# Pairwise descreening integrals and R6 Born radii

**Problem.** A point charge lies in a cavity in a dielectric solvent.

(a) Write its effective Born radius as a volume integral in the Coulomb-field approximation.

(b) Find the change in the inverse radius caused by a non-overlapping neighbouring sphere, and its limit at large distance.

(c) Find the Born radius of a charge in a spherical cavity in a conductor, and of a charge in front of a conducting plane.

(d) Show that a volume integral of $r^{-6}$ reproduces both radii of part (c).

(e) Find the pair term of this R6 rule.

(f) Evaluate both rules for Na⁺ descreened by a Cl⁻ sphere.

## Premises and conventions

SI units are used, and $\varepsilon_0$ is the permittivity of vacuum.

**P1.** The solute is a region of relative permittivity 1. The rest of space is the solvent region $\Omega$, a linear, isotropic, uniform dielectric of relative permittivity $\varepsilon>1$ that contains no free charge. The boundary is sharp and fixed, and the potential vanishes at infinity.

**P2.** A point charge $q$ sits at the origin, inside the solute, and $r$ is the distance from it. Every other solute charge is set to zero. By linearity the energy of several charges is a quadratic form in them, so this choice picks out the term in $q^2$, the self term.

**P3.** In the pair problem the solute consists of a sphere of radius $a$ centred on the charge and a neighbouring sphere of radius $s$ centred at distance $d$. The spheres do not overlap: $d\ge a+s$.

The electrostatic free energy of a displacement field $\mathbf D$ in a linear medium is

$$W[\mathbf D]=\int\frac{D^2}{2\varepsilon_0\varepsilon_r}\,dV, \tag{1}$$

where $\varepsilon_r=1$ in the solute and $\varepsilon_r=\varepsilon$ in the solvent. The solvation free energy $\Delta G$ is $W$ minus its value for the same charge in vacuum. Equivalently, $\Delta G$ is the work done against the reaction potential $\phi_{\rm r}$, the potential of the polarised solvent, as the charge is raised from zero to $q$. Since $\phi_{\rm r}$ is proportional to the charge, this work is $\tfrac12q\,\phi_{\rm r}(0)$.

To make both energies finite, spread $q$ uniformly over a small sphere about the origin. The field outside that sphere is unchanged, and the mean of the harmonic function $\phi_{\rm r}$ over it equals $\phi_{\rm r}(0)$. Hence $\Delta G$ does not depend on the size of the small sphere.

The **effective Born radius** $R$ is defined by

$$\Delta G=\tfrac12q\,\phi_{\rm r}(0)=-\frac{K}{R},\qquad K=\frac{q^2}{8\pi\varepsilon_0}\left(1-\frac1\varepsilon\right). \tag{2}$$

The symbol $R$ without a subscript belongs to the solution of the electrostatic boundary problem. The symbols $R_4$ and $R_6$ denote the radii given by the two volume rules below. **Descreening** is the decrease of the inverse radius when solvent is replaced by solute.

## (a) The Coulomb-field radius

**Step 1. Insert the vacuum field.** The Coulomb-field approximation is the premise that the displacement keeps its vacuum form everywhere:

$$\mathbf D_0=\frac{q}{4\pi r^2}\,\hat{\mathbf r}.$$

With this field in Eq. (1), the energy density inside the solute is the same as in vacuum and cancels from the difference. In the solvent it is multiplied by $1/\varepsilon$. Therefore

$$W[\mathbf D_0]-W_{\rm vac}=\left(\frac1\varepsilon-1\right)\frac{q^2}{32\pi^2\varepsilon_0}\int_\Omega\frac{dV}{r^4}=-\frac{K}{4\pi}\int_\Omega\frac{dV}{r^4}.$$

Comparison with Eq. (2) gives

$$\boxed{\frac1{R_4}=\frac1{4\pi}\int_\Omega\frac{dV}{r^4}} \tag{3}$$

The factor $K$ has cancelled, so $R_4$ is fixed by the shape of the solute and the position of the charge in it.

**Step 2. Evaluate for a lone sphere.** If the solvent fills the region $r>a$, then

$$\frac1{R_4}=\frac1{4\pi}\int_a^\infty\frac{4\pi r^2}{r^4}\,dr=\frac1a. \tag{4}$$

In this geometry spherical symmetry and Gauss's law require $\mathbf D=\mathbf D_0$. Thus $R=R_4=a$, and Eq. (2) becomes the Born formula $\Delta G=-K/a$.

**Step 3. Compare with the boundary problem.** For a general shape let $\mathbf D$ be the true displacement, $\mathbf E=-\nabla\phi=\mathbf D/(\varepsilon_0\varepsilon_r)$ the true field, and $\delta\mathbf D=\mathbf D_0-\mathbf D$. Expanding the square in Eq. (1) gives

$$W[\mathbf D_0]-W[\mathbf D]=\int\mathbf E\cdot\delta\mathbf D\,dV+\int\frac{(\delta D)^2}{2\varepsilon_0\varepsilon_r}\,dV.$$

Both displacements have the same free charge as their source, so $\nabla\cdot\delta\mathbf D=0$. Integration by parts then turns the first integral into a surface term at infinity. That term vanishes, because $\phi\,\delta\mathbf D$ falls at least as fast as $r^{-3}$. The second integral is not negative. Hence $-K/R_4\ge-K/R$, that is,

$$R\le R_4. \tag{5}$$

## (b) The pair term of the Coulomb-field rule

**Step 4. Subtract the neighbour.** Under P3 the neighbour lies wholly in the region $r\ge a$. The solvent is that region with the neighbour removed. Equations (3) and (4) then give

$$\frac1{R_4}=\frac1a-I_4,\qquad I_4=\frac1{4\pi}\int_{\rm neighbour}\frac{dV}{r^4}. \tag{6}$$

**Step 5. Cut the neighbour into caps.** The integrand is constant on each sphere of radius $r$ about the charge, so we need the area $S(r)$ of the part of that sphere lying inside the neighbour. Let $\theta$ be the angle from the line of centres. By the law of cosines, a point belongs to the neighbour when

$$r^2+d^2-2rd\cos\theta\le s^2.$$

Introduce the abbreviations

$$L=d-s,\qquad U=d+s,\qquad P=LU=d^2-s^2,$$

all positive by P3. For $L\le r\le U$ the condition defines a cap $\theta\le\theta_0$ with

$$\cos\theta_0=\frac{r^2+d^2-s^2}{2rd},$$

and for other $r$ no point satisfies it. The area of the cap is

$$S(r)=2\pi r^2(1-\cos\theta_0)=\frac{\pi r}{d}\left[s^2-(d-r)^2\right]=\frac{\pi r}{d}\left(-P+2dr-r^2\right). \tag{7}$$

As a check, put $t=r-d$ and add up the caps. The term odd in $t$ drops out, leaving the volume of the neighbour:

$$\int_L^US\,dr=\frac\pi d\int_{-s}^{s}(d+t)(s^2-t^2)\,dt=\frac{4\pi s^3}{3}.$$

For any power $n$, Eq. (7) reduces the volume integral to a single integral:

$$\int_{\rm neighbour}\frac{dV}{r^n}=\frac\pi d\int_L^U\left(-P\,r^{1-n}+2d\,r^{2-n}-r^{3-n}\right)dr. \tag{8}$$

The limits will enter through $L^{-k}-U^{-k}=(U^k-L^k)/P^k$. The binomial theorem gives

$$\begin{aligned}
L^{-1}-U^{-1}&=\frac{2s}{P}, & L^{-2}-U^{-2}&=\frac{4ds}{P^2},\\
L^{-3}-U^{-3}&=\frac{2s(3d^2+s^2)}{P^3}, & L^{-4}-U^{-4}&=\frac{8ds(d^2+s^2)}{P^4}.
\end{aligned} \tag{9}$$

**Step 6. Integrate with $n=4$.** The three powers in Eq. (8) are $r^{-3}$, $r^{-2}$ and $r^{-1}$, so

$$I_4=\frac1{4d}\left[-\frac P2\left(L^{-2}-U^{-2}\right)+2d\left(L^{-1}-U^{-1}\right)-\ln\frac UL\right].$$

By Eq. (9) the first term in the bracket is $-2ds/P$ and the second is $4ds/P$. Their sum is $2ds/P$. Writing $-\ln(U/L)=\ln(L/U)$, we obtain

$$\boxed{I_4=\frac12\left[\frac{s}{d^2-s^2}+\frac1{2d}\ln\frac{d-s}{d+s}\right]} \tag{10}$$

The logarithm is negative, but $I_4$ is positive, being the integral of a positive function. By Eq. (6) the neighbour lowers $1/R_4$ by $I_4$. By Eq. (2) it makes the solvation free energy less negative by $KI_4$.

**Step 7. Expand at large distance.** Put $x=s/d$, so that $0<x<1$. Equation (10) becomes

$$I_4=\frac1{2d}\left[\frac{x}{1-x^2}-\frac12\ln\frac{1+x}{1-x}\right].$$

For $x<1$ the two terms have the convergent series

$$\frac{x}{1-x^2}=\sum_{k=0}^\infty x^{2k+1},\qquad \frac12\ln\frac{1+x}{1-x}=\sum_{k=0}^\infty\frac{x^{2k+1}}{2k+1}.$$

The terms with $k=0$ cancel. For the others, $1-1/(2k+1)=2k/(2k+1)$, and so

$$I_4=\frac1d\sum_{k=1}^\infty\frac{k}{2k+1}\,x^{2k+1}=\frac{s^3}{3d^4}\left(1+\frac{6}{5}x^2+\frac{9}{7}x^4+\cdots\right). \tag{11}$$

Thus $I_4$ tends to $s^3/(3d^4)$ as $s/d\to0$. This limit is the volume $4\pi s^3/3$ multiplied by the integrand $1/(4\pi r^4)$ taken at the centre of the neighbour. Every term of the series is positive, so the limiting form is smaller than $I_4$ at every finite distance.

## (c) Two solutions for a conducting solvent

In this part let $\varepsilon\to\infty$. The electric field in the solvent then vanishes, the solvent is a conductor at zero potential, and $K=q^2/(8\pi\varepsilon_0)$. By the uniqueness theorem for the Dirichlet problem, any set of image charges in the solvent region that brings the boundary to zero potential gives the correct potential inside the solute.

**Step 8. Spherical cavity.** Let the cavity have radius $A$, and let the charge lie at distance $p$ from its centre, with $0<p<A$. Place an image $q'=-qA/p$ on the ray from the centre through the charge, at distance $A^2/p$ from the centre.

Consider a point of the wall at angle $\gamma$ from this ray, as seen from the centre. Its distances $r_1$ from the charge and $r_2$ from the image obey

$$r_1^2=A^2+p^2-2\,p\,A\cos\gamma,$$

$$r_2^2=A^2+\frac{A^4}{p^2}-2\frac{A^3}{p}\cos\gamma=\frac{A^2}{p^2}\,r_1^2.$$

Hence $q/r_1+q'/r_2=0$ on the whole wall, as required. The image lies at distance $A^2/p-p$ from the charge, and its potential there is the reaction potential:

$$\phi_{\rm r}(0)=\frac1{4\pi\varepsilon_0}\,\frac{-qA/p}{A^2/p-p}=-\frac{q}{4\pi\varepsilon_0}\,\frac{A}{A^2-p^2}.$$

Equation (2) gives

$$R=\frac{A^2-p^2}{A}=A-\frac{p^2}{A}. \tag{12}$$

At $p=0$ this equals the Born value $A$ of Step 2, so Eq. (12) holds for $0\le p<A$.

**Step 9. Plane.** Let the conductor fill a half-space whose surface is at distance $h$ from the charge. An image $-q$ at the mirror point brings the plane to zero potential, because each point of the plane is equally far from charge and image. The image lies at distance $2h$ from the charge, so $\phi_{\rm r}(0)=-q/(8\pi\varepsilon_0h)$. Equation (2) gives

$$R=2h. \tag{13}$$

Equation (12) agrees with this: for $p=A-h$ it reads $R=2h-h^2/A$, which tends to $2h$ as $A\to\infty$.

## (d) The R6 rule

**Step 10. Form a family of volume rules.** Replace the power 4 in Eq. (3) by a power $n>3$, for which the integral converges at infinity. For a lone sphere,

$$\int_{r>a}\frac{dV}{r^n}=\frac{4\pi}{n-3}\,a^{3-n}.$$

The rule that returns the Born radius $a$ for every lone sphere is therefore normalised as

$$R_n^{\,3-n}=\frac{n-3}{4\pi}\int_\Omega\frac{dV}{r^n}. \tag{14}$$

The case $n=4$ is Eq. (3). Since every $n$ gives the lone sphere correctly, a second geometry is needed to select the power.

**Step 11. Fix the power with the plane.** A sphere of radius $r>h$ about the charge enters the solvent half-space in a cap with $\cos\theta_0=h/r$. The area of the cap is $2\pi r^2(1-h/r)$. Equation (14) becomes

$$R_n^{\,3-n}=\frac{n-3}{2}\int_h^\infty\left(r^{2-n}-h\,r^{1-n}\right)dr=\frac{n-3}{2}\left(\frac1{n-3}-\frac1{n-2}\right)h^{3-n}=\frac{h^{3-n}}{2(n-2)}.$$

Solving for the radius,

$$R_n=h\,[2(n-2)]^{1/(n-3)}. \tag{15}$$

For $n=4$ this gives $R_4=4h$. That is twice the radius of Eq. (13), in keeping with the inequality (5). The Coulomb-field rule thus yields half of the solvation free energy of a charge in front of a conducting plane.

Agreement with Eq. (13) requires $2(n-2)=2^{\,n-3}$, or

$$f(n)=2^{\,n-4}-(n-2)=0.$$

Substitution shows that $f(6)=0$. The function $f$ is convex and $f(3)=-\tfrac12$ is negative, so it has no second zero above $n=3$. The plane therefore selects $n=6$, and Eq. (14) becomes the **R6 rule**:

$$\boxed{\frac1{R_6^{3}}=\frac3{4\pi}\int_\Omega\frac{dV}{r^6}} \tag{16}$$

For the plane it gives $R_6^{-3}=1/(8h^3)$, so $R_6=2h$.

**Step 12. Apply the rule to the spherical cavity.** No free parameter remains, so the cavity of Step 8 is a test of the rule. Draw a ray from the charge, and let $\mu$ be the cosine of its angle with the direction from the cavity centre to the charge. The ray meets the wall after a length $\ell$ that satisfies

$$\ell^2+2p\mu\ell+p^2=A^2.$$

With $B=A^2-p^2$ and $Q=\sqrt{B+p^2\mu^2}$, the positive root is $\ell=Q-p\mu$. Because $(Q-p\mu)(Q+p\mu)=B$, its reciprocal is

$$\frac1\ell=\frac{Q+p\mu}{B}.$$

The cavity is convex, so the ray stays in the solvent for all $r>\ell$. With $dV=2\pi r^2\,dr\,d\mu$, Eq. (16) gives

$$\frac1{R_6^3}=\frac32\int_{-1}^1d\mu\int_\ell^\infty\frac{dr}{r^4}=\frac12\int_{-1}^1\frac{d\mu}{\ell^3}=\frac1{2B^3}\int_{-1}^1(Q+p\mu)^3\,d\mu.$$

Expand the cube. Since $Q$ is even in $\mu$, the terms $3Q^2p\mu$ and $p^3\mu^3$ are odd and integrate to zero. Since $dQ/d\mu=p^2\mu/Q$, the two even terms form a derivative:

$$Q^3+3p^2\mu^2Q=\frac{d}{d\mu}\left(\mu Q^3\right).$$

At $\mu=\pm1$ we have $Q=A$, so $\mu Q^3$ runs from $-A^3$ to $A^3$. Hence

$$\frac1{R_6^3}=\frac{A^3}{(A^2-p^2)^3},\qquad\boxed{R_6=A-\frac{p^2}{A}} \tag{17}$$

This is identical to Eq. (12). The R6 rule therefore reproduces exactly the Born radius for every position of the charge in a spherical cavity in a conductor, and for every distance from a conducting plane.

## (e) The pair term of the R6 rule

**Step 13. Integrate with $n=6$.** Take Eq. (16) as the definition of the radius for the two-sphere solute of P3. The subtraction made in Step 4 now gives

$$\frac1{R_6^3}=\frac1{a^3}-I_6,\qquad I_6=\frac3{4\pi}\int_{\rm neighbour}\frac{dV}{r^6}. \tag{18}$$

The three powers in Eq. (8) are $r^{-5}$, $r^{-4}$ and $r^{-3}$, so no logarithm appears:

$$I_6=\frac3{4d}\left[-\frac P4\left(L^{-4}-U^{-4}\right)+\frac{2d}3\left(L^{-3}-U^{-3}\right)-\frac12\left(L^{-2}-U^{-2}\right)\right].$$

Insert Eq. (9) and take out the common factor $ds/P^3$:

$$I_6=\frac{3s}{4P^3}\left[-2(d^2+s^2)+\frac43(3d^2+s^2)-2(d^2-s^2)\right].$$

The coefficient of $d^2$ in the bracket is $-2+4-2=0$. The coefficient of $s^2$ is $-2+\tfrac43+2=\tfrac43$. Therefore

$$\boxed{I_6=\frac{s^3}{(d^2-s^2)^3}} \tag{19}$$

**Step 14. Convert to a change of the inverse radius.** The term $I_6$ is subtracted from an inverse cube, so it must be converted before it is compared with $I_4$. From Eq. (18), the R6 rule lowers the inverse radius by

$$\delta_6=\frac1a-\frac1{R_6}=\frac1a\left[1-\left(1-a^3I_6\right)^{1/3}\right]. \tag{20}$$

As $d\to\infty$ at fixed $a$ and $s$, the term $I_6$ tends to $s^3/d^6$. The first order of the binomial series then gives

$$\delta_6\simeq\frac{a^2I_6}{3}\simeq\frac{a^2s^3}{3d^6}.$$

Comparison with Eq. (11) shows that $\delta_6/I_4\simeq a^2/d^2$ in this limit. Descreening decays as $d^{-6}$ under the R6 rule and as $d^{-4}$ under the Coulomb-field rule.

**Step 15. State the range of validity.** Equations (10) and (19) are geometric identities for $d>s$. Their use in Eqs. (6) and (18) requires $d\ge a+s$, so that the volume subtracted was solvent beforehand. Integrals over disjoint regions add. For several neighbours $j$ that overlap neither the central sphere nor one another, it follows that

$$\frac1{R_4}=\frac1a-\sum_jI_4(d_j,s_j),\qquad\frac1{R_6^3}=\frac1{a^3}-\sum_jI_6(d_j,s_j).$$

The equality $R_6=R$ was proved for a conducting solvent bounded by one sphere or one plane, and it does not extend to the pair. For $d>a+s$ and $\varepsilon\to\infty$, the whole wall around the charge is at zero potential. Step 8 with $p=0$ then gives $R=a$, whereas Eq. (18) gives $R_6>a$. The pair energies below are accordingly those of two models, each defined by putting its own radius into Eq. (2).

## (f) Na⁺ descreened by a Cl⁻ sphere

Place Na⁺ at the origin, with $q$ equal to the elementary charge, and the centre of Cl⁻ at $d$ = 5 Å. The model parameters are an assumed cavity radius $a$ = 1.7 Å for Na⁺, an assumed radius $s$ = 2.2 Å for Cl⁻, and an assumed solvent permittivity $\varepsilon$ = 80. The results belong to this model. By P2 the Cl⁻ ion enters the self term of Na⁺ through the solvent it displaces, with its charge set to zero.

The sum $a+s$ = 3.9 Å is less than $d$, so P3 holds. Per mole of ions, Eq. (2) gives $K$ = 686.0 kJ Å/mol.

**Coulomb-field rule.** With $d^2-s^2$ = 20.16 Å², the two terms in the bracket of Eq. (10) are 0.10913 Å⁻¹ and −0.09445 Å⁻¹. Half their sum is

$I_4$ = 0.00734 Å⁻¹.

The limiting form $s^3/(3d^4)$ gives 0.00568 Å⁻¹, which is 22.6% lower. Subtracting $I_4$ from $1/a$ = 0.58824 Å⁻¹ leaves $1/R_4$ = 0.58089 Å⁻¹.

**R6 rule.** Equation (19) gives

$I_6$ = 0.00130 Å⁻³.

Subtracting it from $1/a^3$ = 0.20354 Å⁻³ leaves $1/R_6^3$ = 0.20224 Å⁻³. By Eq. (20) the inverse radius falls by $\delta_6$ = 0.00125 Å⁻¹.

**Radii and energies.** Equation (2) converts each radius into a self energy.

| Case | Radius (Å) | $\Delta G$ (kJ/mol) | Change from the lone ion (kJ/mol) |
|---|---|---|---|
| Lone Na⁺ | 1.7000 | -403.53 | 0 |
| With Cl⁻, Coulomb-field rule | 1.7215 | -398.49 | 5.04 |
| With Cl⁻, R6 rule | 1.7036 | -402.67 | 0.86 |

The radii are ordered as $a<R_6<R_4$. Under both rules the Cl⁻ sphere enlarges the Born radius of Na⁺ and weakens its solvation. The loss is $KI_4$ = 5.04 kJ/mol under the Coulomb-field rule and $K\delta_6$ = 0.861 kJ/mol under the R6 rule, smaller by a factor of 5.9.

The R6 loss $K\delta_6$ stays below the Coulomb-field loss $KI_4$ at every distance from contact, $d$ = 3.9 Å, outwards, as the figure shows for $a$ = 1.7 Å, $s$ = 2.2 Å and $\varepsilon$ = 80. On the logarithmic axes each curve approaches its limiting form from above, a straight line of slope $-4$ for the Coulomb-field rule and $-6$ for the R6 rule. The factor between the two losses therefore grows with distance, approaching $d^2/a^2$.

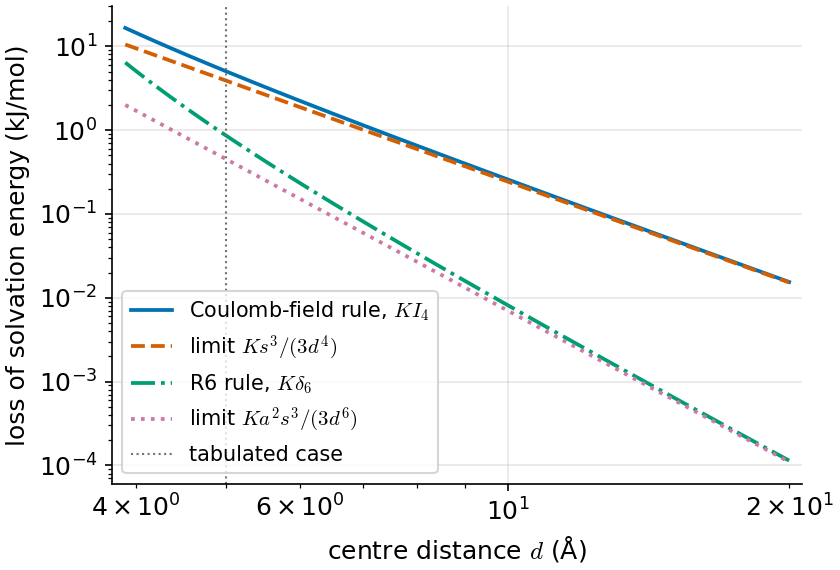

